\section*{How the etch per cycle responds to chlorine uptake and product stoichiometry}

A Ge(100) surface holds one chlorine atom per surface atom. In the removal step all of this chlorine leaves as GeCl$_2$. One condition is then changed: the uptake, the product, the crystal face, the strain or the temperature. Does each cycle remove more germanium or less, and by what factor?

At each stop, write down a sign and a rough size before reading on.

\subsection*{The starting point: two balances}

Let $N_{\mathrm{Cl}}$ be the number of chlorine atoms per area at the start of the removal step, and $n$ the number of germanium atoms per volume of the solid. Let $x$ be the number of chlorine atoms that leave per removed germanium atom. The etch per cycle $h$ is the removed volume divided by the area, so it is a height averaged over the surface.

If $R$ germanium atoms leave per area, the chlorine balance and the volume balance read
\begin{equation}
N_{\mathrm{Cl}} = xR, \qquad R = nh .
\label{eq:balances}
\end{equation}
The first holds because all the chlorine leaves in the products. Eliminating $R$ gives
\begin{equation}
h=\frac{N_{\mathrm{Cl}}}{x\,n}.
\label{eq:epc}
\end{equation}

\textbf{Stop and predict.} With one chlorine atom per surface atom and GeCl$_2$ as the product, does one cycle remove a full atomic layer, half a layer or two layers?

\textbf{Reasoning.} Each departing germanium atom needs two chlorine atoms, but each surface atom supplies one. Two surface atoms therefore pay for one departure, and half a layer goes.

\textbf{Calculation.} Germanium has the diamond structure. With cubic lattice parameter $a$, the cubic cell holds 8 atoms, and a (100) layer holds 2 atoms per area $a^2$. Let $\theta$ be the number of chlorine atoms per surface atom. Then
\begin{equation}
n=\frac{8}{a^3},\qquad N_{\mathrm{Cl}}=\frac{2\theta}{a^2},\qquad
h=\frac{\theta}{x}\,\frac{a}{4}.
\label{eq:layer}
\end{equation}
The length $a/4$ is the spacing of (100) layers. For $\theta=1$ and $x=2$ the result is $h=a/8$, half a layer spacing.

For lengths, take a model crystal with an assumed lattice parameter of 0.57 nm. It has 6.16 surface atoms per nm$^2$ and 43.2 atoms per nm$^3$. Its etch per cycle is 0.0712 nm. If every cycle starts with the same uptake, a depth of 10 nm takes 141 cycles, counting the last one as a whole cycle.

For the changes below, let a prime mark the new state. Dividing \eqref{eq:epc} for the new state by \eqref{eq:epc} for the old one gives
\begin{equation}
\frac{h'}{h}=\frac{N_{\mathrm{Cl}}'}{N_{\mathrm{Cl}}}\;\frac{x}{x'}\;\frac{n}{n'} .
\label{eq:ratio}
\end{equation}
Each question now becomes: which of the three factors moves?

\subsection*{Change 1: the surface takes up less chlorine}

The chlorination step is cut short, so that $\theta$ falls from 1 to 0.8. The product remains GeCl$_2$.

\textbf{Stop and predict.} Does $h$ fall by the same percentage as $\theta$? Does the number of cycles for a given depth rise by that percentage too?

\textbf{Reasoning.} Less chlorine pays for fewer departures, in direct proportion, so $h$ falls by the same percentage as $\theta$. The number of cycles is depth divided by $h$, so it follows the reciprocal. The reciprocal of a number below 1 lies further above 1 than the number lies below it, so the cycle count changes by the larger percentage.

\textbf{Calculation.} From \eqref{eq:ratio}, $h'/h=\theta'/\theta$. The etch per cycle falls by 20\%, to 0.0570 nm in the model crystal. The depth divided by $h$ rises by 25\%. Counted in whole cycles, the depth of 10 nm now takes 176 cycles.

\subsection*{Change 2: the product becomes GeCl$_4$}

Return to $\theta=1$. Let all the chlorine now leave as GeCl$_4$ instead of GeCl$_2$.

\textbf{Stop and predict.} The product is richer in chlorine. Does the etch per cycle rise or fall?

\textbf{Reasoning.} The chlorine on the surface is a fixed budget, and $x$ is the price of removing one germanium atom. A richer product raises the price without raising the budget. Fewer atoms leave, and $h$ falls. Doubling the uptake would have had the opposite effect, since it doubles the budget at a fixed price.

\textbf{Calculation.} With $x'=4$,
\begin{equation}
\frac{h'}{h}=\frac{2}{4}=\frac12 .
\end{equation}
One cycle removes a quarter of a layer. In the model crystal this is 0.0356 nm, and the depth of 10 nm takes 281 cycles.

\subsection*{Change 3: a mixture of GeCl$_2$ and GeCl$_4$}

Suppose that both products leave. Let $R_j$ be the number of germanium atoms per area that leave in product $j$, which carries $x_j$ chlorine atoms per germanium atom. Summing the chlorine balance over the products gives
\begin{equation}
N_{\mathrm{Cl}}=\sum_j x_jR_j=\bar x R,\qquad
\bar x=\sum_j f_jx_j,\qquad f_j=\frac{R_j}{R},
\label{eq:mean}
\end{equation}
with $R=\sum_j R_j$. Thus \eqref{eq:epc} holds with $\bar x$ in place of $x$, where the weights $f_j$ are shares of the removed germanium atoms.

A report may instead state the share $g_j=x_jR_j/N_{\mathrm{Cl}}$ of the chlorine that leaves in each product. Then $R_j=g_jN_{\mathrm{Cl}}/x_j$, and summing over products with $x_j>0$ gives
\begin{equation}
\frac{1}{\bar x}=\sum_j\frac{g_j}{x_j}.
\label{eq:harmonic}
\end{equation}

\textbf{Stop and predict.} In case A, 25\% of the removed germanium atoms leave as GeCl$_4$. In case B, 25\% of the chlorine leaves as GeCl$_4$. The remainder is GeCl$_2$ in both cases. Which case has the smaller etch per cycle?

\textbf{Reasoning.} Both cases lie between pure GeCl$_2$ and pure GeCl$_4$, so $h$ falls by less than half. A germanium atom in GeCl$_4$ takes twice as much chlorine as one in GeCl$_2$. A given share of the chlorine therefore corresponds to a smaller share of the germanium atoms. Case B contains less GeCl$_4$ than case A, so case A has the smaller etch per cycle.

\textbf{Calculation.} Let $f$ be the germanium share in GeCl$_4$ and $g$ the chlorine share. Equations \eqref{eq:mean} and \eqref{eq:harmonic} give
\begin{equation}
\bar x_{\mathrm A}=2(1-f)+4f=2+2f,\qquad
\frac{1}{\bar x_{\mathrm B}}=\frac{1-g}{2}+\frac g4=\frac{2-g}{4}.
\end{equation}
Case A has $\bar x=$ 2.50, and $h$ falls by 20\%. Case B has $\bar x=$ 2.29, and $h$ falls by 12.5\%. The germanium share in case B is $g/(2-g)$, which equals 14.3\%.

Converting the stated share into a mean price $\bar x$, by \eqref{eq:mean} in case A and by \eqref{eq:harmonic} in case B, gives the two curves of $h'/h$ plotted here against the GeCl$_4$ share, with $\theta=1$ and the rest of the product GeCl$_2$. Both start at 1 for pure GeCl$_2$ and end at 1/2 for pure GeCl$_4$. In between, case B follows a straight line and case A lies below it, as at the marked share of 25\%.

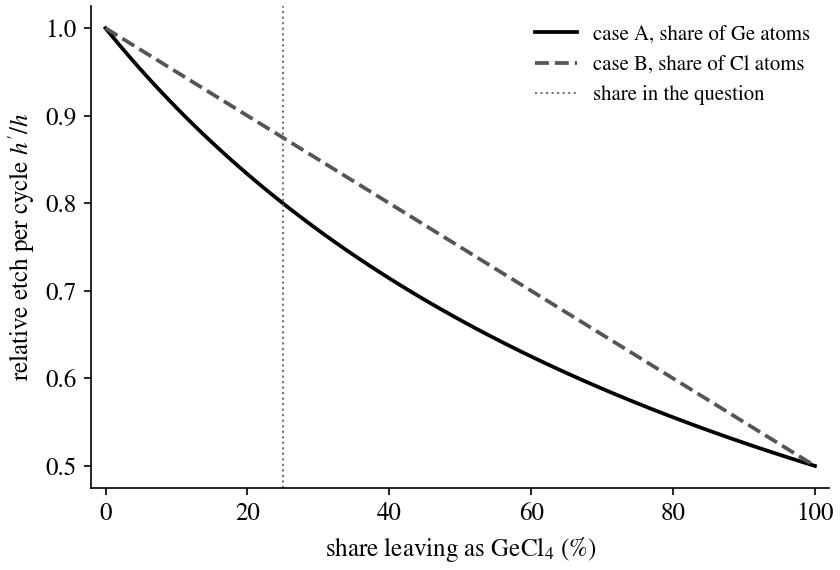

\textbf{A question in reverse.} What uptake would restore the original $h$ in case A? The price has risen by the factor $\bar x/2$, so the budget must rise by the same factor. The surface must hold 1.25 chlorine atoms per surface atom, with the product mixture unchanged.

\subsection*{Change 4: some germanium atoms leave bare}

Return again to $\theta=1$. Let argon ions drive the removal step, and suppose that 10\% of the removed germanium atoms leave without chlorine. All the chlorine still leaves as GeCl$_2$.

\textbf{Stop and predict.} Is the etch per cycle larger or smaller than with GeCl$_2$ alone? Is the change smaller than, equal to or larger than 10\%?

\textbf{Reasoning.} The chlorine pays for as many GeCl$_2$ departures as before. The bare atoms come on top of these, so $h$ rises. The stated share refers to the new, larger total. Compared with the old, smaller total, the same bare atoms make a larger percentage.

\textbf{Calculation.} A bare atom has $x_j=0$. With $f_0$ as the share of bare atoms, \eqref{eq:mean} gives
\begin{equation}
\bar x=2(1-f_0),\qquad \frac{h'}{h}=\frac{1}{1-f_0}.
\end{equation}
The mean falls to 1.80, and the etch per cycle rises by 11.1\%. Equation \eqref{eq:mean} is the form to use here, because the chlorine share of bare atoms is zero and \eqref{eq:harmonic} cannot register them.

\subsection*{Change 5: the crystal face becomes (111)}

Keep one chlorine atom per surface atom and GeCl$_2$ as the product, but turn the crystal. Cut the (111) face between two bilayers, and count the upper atoms of the top bilayer as its surface atoms.

\textbf{Stop and predict.} A bilayer contains equal numbers of upper and lower atoms. One chlorine atom per upper atom therefore removes a quarter of a bilayer, whereas the (100) face lost half a layer. Does the (111) face have the smaller etch per cycle?

\textbf{Reasoning.} Fractions of different layers cannot be compared as lengths. In \eqref{eq:ratio}, $x$ and $n$ are unchanged by turning the crystal, so the areal density of surface atoms decides. The face with more surface atoms per area holds more chlorine and loses more height.

\textbf{Calculation.} The surface cell of the (111) face is spanned by two vectors of length $a/\sqrt2$ at an angle whose sine is $\sqrt3/2$. Its area is $\sqrt3\,a^2/4$, and it contains one upper atom. Hence
\begin{equation}
N_{\mathrm{Cl}}'=\frac{4}{\sqrt3\,a^2},\qquad
\frac{h'}{h}=\frac{4/\sqrt3}{2}=\frac{2}{\sqrt3}.
\end{equation}
The etch per cycle rises by 15.5\%, to 0.0823 nm in the model crystal. The quarter of a bilayer is thicker than the half of a (100) layer.

\subsection*{Change 6: the film is stretched in its plane}

Return to the (100) face. Stretch a germanium film equally along both in-plane cube axes by a strain $\varepsilon_\parallel$ of 1\%, and leave its top surface free of normal stress. Use linear elasticity with the compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (R{\aa}sander, 2015).

\textbf{Stop and predict.} What happens to $h$ if the coverage stays at one chlorine atom per surface atom? What happens if the number of chlorine atoms per actual area stays fixed instead?

\textbf{Reasoning.} At fixed coverage each cycle removes half a layer, whatever the strain. The in-plane stretch makes the film contract along its normal, so half a layer becomes thinner and $h$ falls. At fixed areal uptake the number of removed atoms per area is fixed. The stretch increases the volume per atom, so the same number of atoms fills a greater height and $h$ rises. The sign depends on what is held fixed.

\textbf{Calculation.} Let $\varepsilon_\perp$ be the strain along the normal. The elastic energy per volume is
\begin{equation}
W=\frac{C_{11}}{2}\left(2\varepsilon_\parallel^2+\varepsilon_\perp^2\right)
+C_{12}\left(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp\right).
\end{equation}
Zero normal stress means $\partial W/\partial\varepsilon_\perp=0$, which gives
\begin{equation}
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .
\end{equation}
The area per surface atom grows by $(1+\varepsilon_\parallel)^2$, and the volume per atom by $(1+\varepsilon_\parallel)^2(1+\varepsilon_\perp)$. At fixed coverage the area factors cancel in \eqref{eq:ratio}, while at fixed areal uptake they remain:
\begin{equation}
\left.\frac{h'}{h}\right|_{\theta}=1+\varepsilon_\perp,\qquad
\left.\frac{h'}{h}\right|_{N_{\mathrm{Cl}}}=(1+\varepsilon_\parallel)^2(1+\varepsilon_\perp).
\label{eq:strain}
\end{equation}
The first case is a fall of 0.744\%, the second a rise of 1.25\%. The lattice parameter has cancelled from both.

\subsection*{Collecting the responses}

The table lists the three factors of \eqref{eq:ratio} and their product. The reference state is the unstrained Ge(100) surface with $\theta=1$ and GeCl$_2$ as the product.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $N_{\mathrm{Cl}}'/N_{\mathrm{Cl}}$ & $x/x'$ & $n/n'$ & $h'/h$\\
\hline
Lower uptake & 0.8 & 1 & 1 & 0.800\\
GeCl$_4$ & 1 & 1/2 & 1 & 1/2\\
Mixture, case A & 1 & 0.800 & 1 & 0.800\\
Mixture, case B & 1 & 0.875 & 1 & 0.875\\
Some bare Ge atoms & 1 & 1.11 & 1 & 1.11\\
(111) face & 1.15 & 1 & 1 & 1.15\\
Stretch, fixed $\theta$ & 0.9803 & 1 & 1.013 & 0.9926\\
Stretch, fixed $N_{\mathrm{Cl}}$ & 1 & 1 & 1.013 & 1.013\\
\hline
\end{tabular}
\end{center}

\subsection*{Your turn: heat the crystal}

Warm an unstressed Ge(100) crystal from 293 K by 50 K. Keep the product GeCl$_2$. Take the linear expansion coefficient as constant over this interval, with the compiled value 5.7 ppm/K (Kaye and Laby). Predict the sign of the change in $h$ at fixed coverage and at fixed areal uptake, and say which change is larger.

\textbf{Reasoning.} Heating expands all three directions. At fixed coverage half a layer is removed, and the layer spacing has grown, so $h$ rises. At fixed areal uptake the volume per atom matters. It grows through all three directions, so this rise is larger.

\textbf{Calculation.} Let $\delta$ be the product of the expansion coefficient and the temperature rise, so that $a'=a(1+\delta)$. Equation \eqref{eq:layer} gives $h'/h=1+\delta$ at fixed $\theta$. At fixed $N_{\mathrm{Cl}}$, \eqref{eq:ratio} with $n=8/a^3$ gives
\begin{equation}
\frac{h'}{h}=\frac{n}{n'}=(1+\delta)^3 .
\end{equation}
The two rises are 0.0285\% and 0.0855\%. Unlike the in-plane stretch, heating gives the same sign under both conditions, because the layer spacing and the volume per atom both increase.